# In-plane momentum from a zero of the overlap

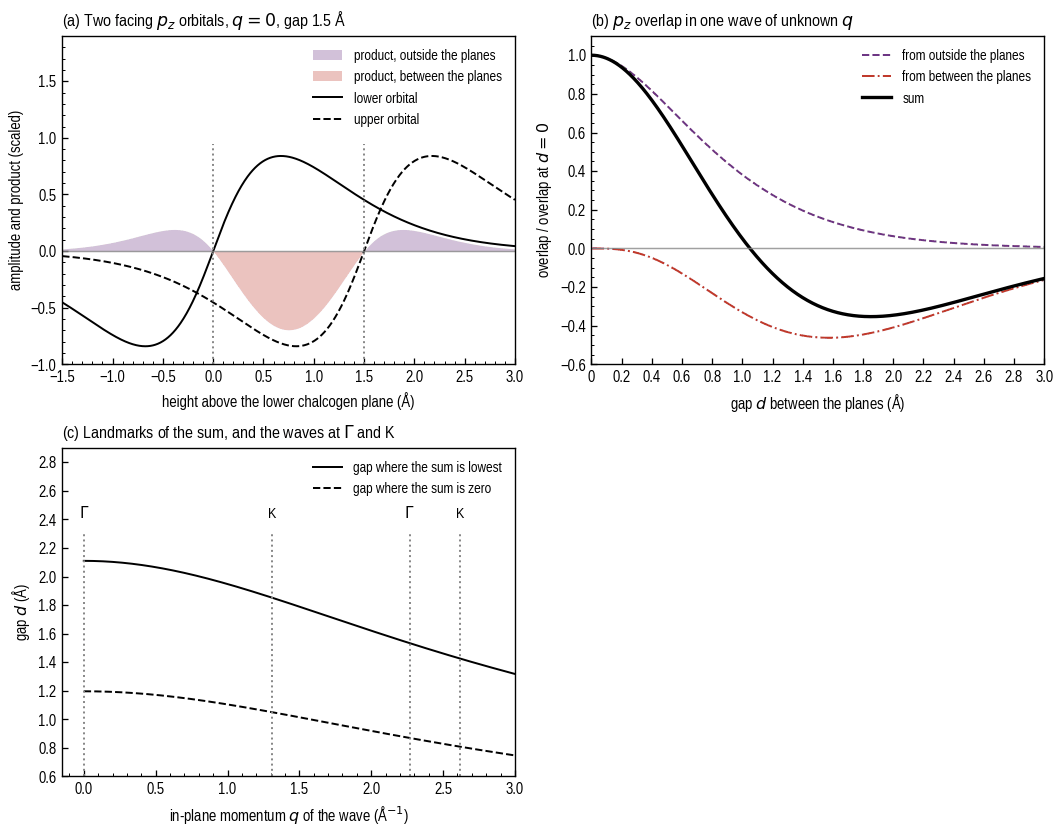

Panel (b) shows one in-plane Fourier component of the overlap between $p_z$ orbitals on two facing chalcogen planes. Its momentum $q$ can be recovered from the gap at which the black curve changes sign.

The model uses Slater-type orbitals with exponent $\zeta = 2.4$ Å$^{-1}$, not fitted to a particular material. A wave of momentum $q$ has vertical decay constant $\kappa=\sqrt{\zeta^2+q^2}$, and the normalized overlap depends only on $\kappa d$. Changing $q$ therefore stretches or compresses the curve along the gap axis without altering its depth. The sign change, where the positive and negative areas of the kind shaded in (a) cancel, sets the scale.

**Readings**

- Zero of the sum in (b): $d_q = 1.05 \pm 0.02$ Å
- Dashed curve in (c) at $q=0$: $d_0 = 1.20 \pm 0.01$ Å

**Estimate**

Since $\kappa d$ is the same at both zeros, $\kappa/\zeta = d_0/d_q$, and

$$
q=\zeta\sqrt{\left(\frac{d_0}{d_q}\right)^2-1}
=2.4\sqrt{\left(\frac{1.20}{1.05}\right)^2-1}
\approx 1.33\ \text{Å}^{-1}.
$$

The reading errors, combined in quadrature, give 2.1% in $\kappa$, or $\delta\kappa\approx0.057$ Å$^{-1}$. For $q$ this becomes

$$
\delta q=\frac{\kappa\,\delta\kappa}{q}\approx\frac{2.74\times0.057}{1.33}\approx0.12\ \text{Å}^{-1}.
$$

Mark $1.33\pm0.12$ Å$^{-1}$ on the horizontal axis of (c). Only one dotted line falls inside the interval, and its label identifies the wave.

**What the minimum adds**

Divide the gap at the minimum in (b) by the gap at the zero, then form the same ratio from the two curves in (c) at any $q$. The ratios agree, so this test checks the orbital's radial form and leaves $q$ free.

**Resolution**

The flat start of both curves in (c) sets the limit of the method. With the same 2.1% error in $\kappa$, a wave below about 0.5 Å$^{-1}$ could not be distinguished from the uniform one.